# Bond-energy correlations of the square-lattice Ising model

**Conventions.** Spins $s=\pm1$ sit on a square lattice of unit spacing, in zero field, with weight $\exp(K\sum_b\varepsilon_b)$. Here $K=J/k_BT>0$, and $\varepsilon_b=ss'$ belongs to a nearest-neighbour bond of energy $-J\varepsilon_b$. Put $t=\tanh K$ and define the dual coupling by $e^{-2K^*}=t$, equivalently $\sinh2K\sinh2K^*=1$. At the self-dual point $K_c=\frac12\ln(1+\sqrt2)$ one has $t_c=\sqrt2-1$, $1-t_c^2=2t_c$ and $dK^*/dK=-1$. Hence

$$m\equiv2(K^*-K)=4(K_c-K)+O\big((K_c-K)^2\big).\tag{1}$$

**The claim.** Take $T>T_c$, so that $m>0$, and define $\xi=1/m$. Two bonds are separated by $\mathbf x=(x_1,x_2)$, with $r=|\mathbf x|$. In the scaling limit, $m\to0$ at fixed $m\mathbf x$,

$$C\equiv\langle\varepsilon_b\varepsilon_{b'}\rangle-\langle\varepsilon_b\rangle\langle\varepsilon_{b'}\rangle\simeq\Big(\frac m\pi\Big)^2\big[\mathrm K_1(mr)^2-\mathrm K_0(mr)^2\big],\tag{2}$$

where $\mathrm K_n$ are modified Bessel functions and $\simeq$ denotes the leading order in this limit.

## Route 1: a Gaussian Grassmann integral

**From spins to graphs.** Take $N$ sites and $N_b$ bonds, with free edges. Write $e^{K\varepsilon_b}=(1+t\varepsilon_b)\cosh K$. The spin sum keeps the bond sets $\Gamma$ that meet every site an even number of times:

$$Z=2^N(\cosh K)^{N_b}Q,\qquad Q=\sum_\Gamma t^{|\Gamma|}.$$

**Why four variables per site.** Each half-bond gets a Grassmann variable: $\eta_1,\eta_2,\eta_3,\eta_4$ point east, north, west and south. With $\mathbf e_1$ east, $\mathbf e_2$ north and bonds beyond the edges omitted, set

$$S=\sum_{\mathbf x}\big[S_{\mathbf x}+t\,\eta_3(\mathbf x+\mathbf e_1)\eta_1(\mathbf x)+t\,\eta_4(\mathbf x+\mathbf e_2)\eta_2(\mathbf x)\big],$$

$$S_{\mathbf x}=\eta_1\eta_2+\eta_2\eta_3+\eta_3\eta_4+\eta_1\eta_4-\eta_1\eta_3-\eta_2\eta_4.$$

For an action $\frac12\eta^{\mathsf T}A\eta$, the integral of its exponential is $\operatorname{Pf}A$, and $\langle\eta\eta^{\mathsf T}\rangle=-A^{-1}$. The site term alone has Pfaffian 1 and contractions $\langle\eta_i\eta_j\rangle=\operatorname{sgn}(j-i)$.

**Where the signs go.** Expand $e^S$ in the bond terms. Sites with an odd number of chosen half-bonds give zero, and Wick's theorem resolves each remaining graph into loops. Follow one loop, ordering the variables as they are met. An east or north step gives $-1$, and a west or south step gives $+1$. Multiplied by the next site contraction, this becomes $-1$ for the turns east-to-south and south-to-east, and $+1$ otherwise.

At those turns the heading passes through south-east, so their number has the parity of the turning number $w$. Closing the loop moves one variable past an odd number of others, giving the total $-(-1)^w$. By Whitney's theorem for closed plane curves, this equals $(-1)^n$, with $n$ the number of self-crossings.

Distinct loops cross an even number of times, so each crossing can be assigned a factor $-1$. The three pairings at a four-bond site then sum to $1+1-1=1$. Every graph has weight $t^{|\Gamma|}$, and

$$Q=\int D\eta\;e^S.\tag{3}$$

**Where the mass sits.** In the bulk, $A$ acts on plane waves $e^{i\mathbf k\cdot\mathbf x}$ as

$$A(\mathbf k)=\begin{pmatrix}0&1&-1-te^{ik_1}&1\\-1&0&1&-1-te^{ik_2}\\1+te^{-ik_1}&-1&0&1\\-1&1+te^{-ik_2}&-1&0\end{pmatrix}.$$

Using $e^{-m}=t(1+t)/(1-t)$,

$$\begin{aligned}\det A&=(1+t^2)^2-2t(1-t^2)(\cos k_1+\cos k_2)\\&=2t(1-t^2)\,[\cosh m+1-\cos k_1-\cos k_2].\end{aligned}$$

A zero at real $\mathbf k$ requires $m=0$ and $\mathbf k=0$, which identifies $K_c$ as critical. At $k_2=0$ the propagator has poles at $k_1=\pm im$, with $m$ given by (1).

**Which pair is massive.** With $\theta_j=(j-1)\pi/2$, make the orthogonal change

$$\eta_j=\tfrac1{\sqrt2}\Big[\psi_1\cos\tfrac{\theta_j}2+\psi_2\sin\tfrac{\theta_j}2+\chi_1\cos\tfrac{3\theta_j}2+\chi_2\sin\tfrac{3\theta_j}2\Big].$$

For uniform fields the action per site becomes

$$(t_c-t)\,\psi_1\psi_2+(\sqrt2+1+t)\,\chi_1\chi_2.$$

The $\psi$ coefficient vanishes at $t_c$, while the $\chi$ coefficient stays finite.

**What eliminating it costs.** In the block $A_{\chi\chi}$, the site term has singular values $1+\sqrt2$ and the bond term has norm at most $t<1$. The block is therefore invertible at every $\mathbf k$. The shift $\chi=\chi'-A_{\chi\chi}^{-1}A_{\chi\psi}\psi$ decouples a field $\chi'$ whose range stays finite at $t_c$.

The mixing blocks vanish at $\mathbf k=0$, so the shift changes the $\psi$ kernel by $O(k^2)$. Keep first order in gradients and in $t_c-t\simeq t_cm/2$. One two-component Majorana field remains:

$$S\simeq\frac{t_c}4\int d^2x\;\psi^{\mathsf T}\mathcal D\psi,\qquad\mathcal D=\begin{pmatrix}\partial_2&m-\partial_1\\-m-\partial_1&-\partial_2\end{pmatrix}.$$

Since $\mathcal D^2=\nabla^2-m^2$, and $g=\mathrm K_0(mr)/2\pi$ solves $(m^2-\nabla^2)g=\delta(\mathbf x)$,

$$G_{ab}\equiv\langle\psi_a(\mathbf x)\psi_b(0)\rangle\simeq\frac2{t_c}\mathcal D_{ab}\,g.$$

**What fixes the amplitude.** The proof of (3) allows a separate coupling on each bond. For distinct bonds, $C=\partial^2\ln Q/\partial K_b\partial K_{b'}$, and each derivative inserts $1-t^2$ times the bond's bilinear.

Both $\eta_3\eta_1$ and $\eta_4\eta_2$ reduce to $-\frac12\psi_1\psi_2$. The remaining terms contain the short-ranged $\chi'$ or an extra gradient, which counts as a factor of order $m$. The fluctuating part of $\varepsilon_b$ thus becomes $-t_c\psi_1\psi_2$, and Wick's theorem gives

$$C\simeq t_c^2\,(G_{12}G_{21}-G_{11}G_{22})=4\big[(\nabla g)^2-m^2g^2\big].$$

With $\mathrm K_0'=-\mathrm K_1$, this is (2).

## Route 2: the spectrum of the transfer matrix

**From rows to operators.** Take periodic rows of even length $L$, with Pauli matrices on each site and horizontal bond operators $\varepsilon_j=\sigma^z_j\sigma^z_{j+1}$. A vertical bond contributes $e^K+e^{-K}\sigma^x\propto e^{K^*\sigma^x}$. Up to a constant, the transfer matrix is

$$V=e^{\frac K2\sum_j\varepsilon_j}\;e^{K^*\sum_j\sigma^x_j}\;e^{\frac K2\sum_j\varepsilon_j}.$$

Its entries are positive, so by the Perron–Frobenius theorem its leading state $|\Omega\rangle$ is unique and even under the spin flip $P=\prod_j\sigma^x_j$. Each $\varepsilon_j$ commutes with $P$ and with the outer factors of $V$. On an infinitely long cylinder, for horizontal bonds with $x_2\ge1$,

$$C=\sum_{n\ne\Omega}\langle\Omega|\varepsilon_{x_1}|n\rangle\langle n|\varepsilon_0|\Omega\rangle\,(\lambda_n/\lambda_\Omega)^{x_2},\tag{4}$$

where $V|n\rangle=\lambda_n|n\rangle$.

**Put the fermions on the bonds.** Define the Jordan–Wigner operators

$$a_j=\Big(\prod_{l<j}\sigma^x_l\Big)\sigma^z_j,\qquad b_j=\Big(\prod_{l<j}\sigma^x_l\Big)\sigma^y_j,\qquad c_j=\tfrac12(b_j-ia_{j+1}).$$

Then

$$\varepsilon_j=1-2c_j^\dagger c_j,\qquad\sigma^x_j=(c_{j-1}^\dagger-c_{j-1})(c_j+c_j^\dagger).$$

For $P=1$, closing the row requires $a_{L+1}=-a_1$, and the fermion number is even. In $c_j=L^{-1/2}\sum_qe^{iqj}c_q$, the momenta are therefore odd multiples of $\pi/L$.

**Each momentum pair is a two-level problem.** For $q>0$, let Pauli matrices $\tau$ act on the empty state $|0\rangle$, which has $\tau_z=1$, and on $ic_q^\dagger c_{-q}^\dagger|0\rangle$. Since $\sum_{q>0}\cos q=0$, $V$ factorises into blocks

$$\begin{aligned}V_q&=e^{K\tau_z}\,e^{2K^*(\tau_x\sin q-\tau_z\cos q)}\,e^{K\tau_z}\\&=\cosh\omega_q+\sinh\omega_q\,(\tau_z\cos\phi_q+\tau_x\sin\phi_q).\end{aligned}$$

Multiplying out, with $\omega_q>0$ and $\phi_q$ odd in $q$,

$$\begin{aligned}\sinh^2(\omega_q/2)&=\sinh^2(m/2)+\sin^2(q/2),\\\sinh\omega_q\cos\phi_q&=(1-\cos q)\cosh2K^*-\sinh m,\\\sinh\omega_q\sin\phi_q&=\sin q\,\sinh2K^*.\end{aligned}\tag{5}$$

The block has eigenvalues $e^{\pm\omega_q}$, and the two singly occupied states have eigenvalue 1. Each excitation thus costs a factor $e^{-\omega_q}$, and the gap $\omega_0$ is the $m$ of (1).

**Why two particles appear.** The leading state is annihilated by the fermions $\gamma_q$ defined through

$$c_q=\cos(\phi_q/2)\,\gamma_q+i\sin(\phi_q/2)\,\gamma_{-q}^\dagger.$$

Being bilinear, $\varepsilon_0$ takes $|\Omega\rangle$ to itself or to a state $\gamma_q^\dagger\gamma_p^\dagger|\Omega\rangle$, the latter with amplitude $(2i/L)\sin\frac12(\phi_p-\phi_q)$. Count each pair once in (4) and let $L\to\infty$:

$$C=\iint_{-\pi}^{\pi}\frac{dq\,dp}{(2\pi)^2}\,\big[1-\cos(\phi_q-\phi_p)\big]\,e^{i(q+p)x_1-(\omega_q+\omega_p)x_2}.$$

Expanding the cosine separates the integrals:

$$C=I[1]^2-I[\cos\phi]^2-I[\sin\phi]^2,\qquad I[f]=\int_{-\pi}^{\pi}\frac{dq}{2\pi}\,f_q\,e^{iqx_1-\omega_qx_2}.\tag{6}$$

**Why the limit may go inside.** By (5), $\omega_q\ge2\operatorname{arsinh}|\sin(q/2)|$. This bound is concave on $[0,\pi]$, vanishes at $0$ and exceeds $\pi/2$ at $\pi$, so $\omega_q\ge|q|/2$. Dominated convergence then applies in the variable $q/m$, with

$$\omega_q\simeq\sqrt{m^2+q^2},\qquad\cos\phi_q\simeq-m/\omega_q,\qquad\sin\phi_q\simeq q/\omega_q.$$

**Where isotropy comes from.** Put $q=m\sinh\beta$ and $\mathbf x=r(\sin\vartheta,\cos\vartheta)$, with $|\vartheta|<\pi/2$. The exponent becomes $-mr\cosh(\beta-i\vartheta)$. Shift the contour by $i\vartheta$ and use $\mathrm K_n(z)=\frac12\int_{-\infty}^\infty e^{-z\cosh\beta}\cosh n\beta\,d\beta$:

$$I[1]\simeq\frac m\pi\,\mathrm K_1(mr)\cos\vartheta,\qquad I[\cos\phi]\simeq-\frac m\pi\,\mathrm K_0(mr),\qquad I[\sin\phi]\simeq\frac{im}\pi\,\mathrm K_1(mr)\sin\vartheta.$$

In (6) the angle drops out through $\cos^2\vartheta+\sin^2\vartheta=1$, which gives (2).

## Reading the result

**The two ends.** As $z\to0$, $z\mathrm K_1(z)\to1$ and $z\mathrm K_0(z)\to0$. As $z\to\infty$, $\mathrm K_1^2-\mathrm K_0^2\sim\pi e^{-2z}/2z^2$. Hence

$$C\to\frac1{(\pi r)^2}\quad(T\to T_c,\ r\gg1),\qquad C\to\frac{e^{-2r/\xi}}{2\pi r^2}\quad(r\gg\xi).$$

The energy correlation decays over $\xi/2$, because the lowest states in (4) hold two excitations.

The ratio $(\pi r)^2C$ of the correlation to its critical value is plotted against $r/\xi$. The scaling form (2) stays near 1 for $r\ll\xi$ and crosses over to $\frac\pi2e^{-2r/\xi}$ around one correlation length. The lattice formula (6), drawn at $T/T_c$ = 1.02 for $x_1=0$ with $x_2=r$ treated as continuous, follows it closely through the crossover.

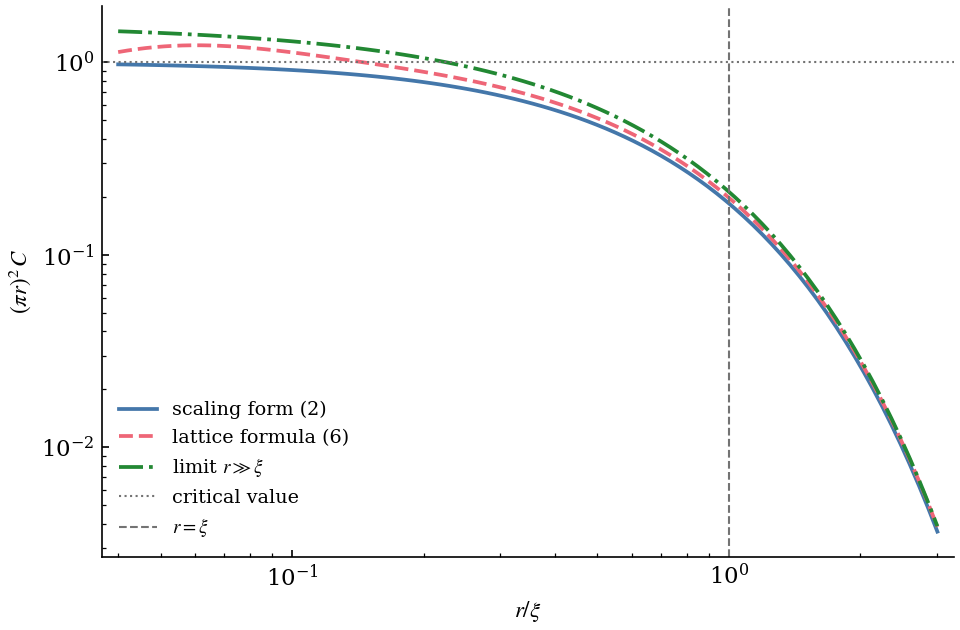

**One correlation length apart.** At $T/T_c$ = 1.02, the coupling is $K$ = 0.4320. Equation (1) gives $m$ = 0.03478, against 0.03456 from its linear term, so $\xi$ = 28.75 lattice spacings. At $r=\xi$, (2) gives $C$ = 2.27 × 10⁻⁵. This is a fraction $\mathrm K_1(1)^2-\mathrm K_0(1)^2$ = 0.185 of the critical value 1.23 × 10⁻⁴ at the same distance.

For horizontal bonds with $x_1=0$ and the nearest whole separation, $x_2$ = 29, the lattice formula (6) gives 2.35 × 10⁻⁵ and the scaling form (2) gives 2.19 × 10⁻⁵.

## What each route assumes

**Both.** The couplings are ferromagnetic, between nearest neighbours and equal in the two directions. The field is zero, and the infinite-volume limit precedes the scaling limit.

**Route 1.** Whitney's theorem uses a planar lattice with free edges. Far from those edges, the inverse of $A$ is taken to be its translation-invariant Fourier form. The scaling limit is taken by counting powers of $\mathbf k$ and $m$ inside the Fourier integral. Under these premises, (2) holds for either orientation of each bond.

**Route 2.** The lattice is a cylinder whose length goes to infinity before its circumference. Both bonds are horizontal and lie in different rows. Under these premises, (6) holds at finite $m$ and finite separation, and (2) follows from it by dominated convergence at fixed $mx_2>0$.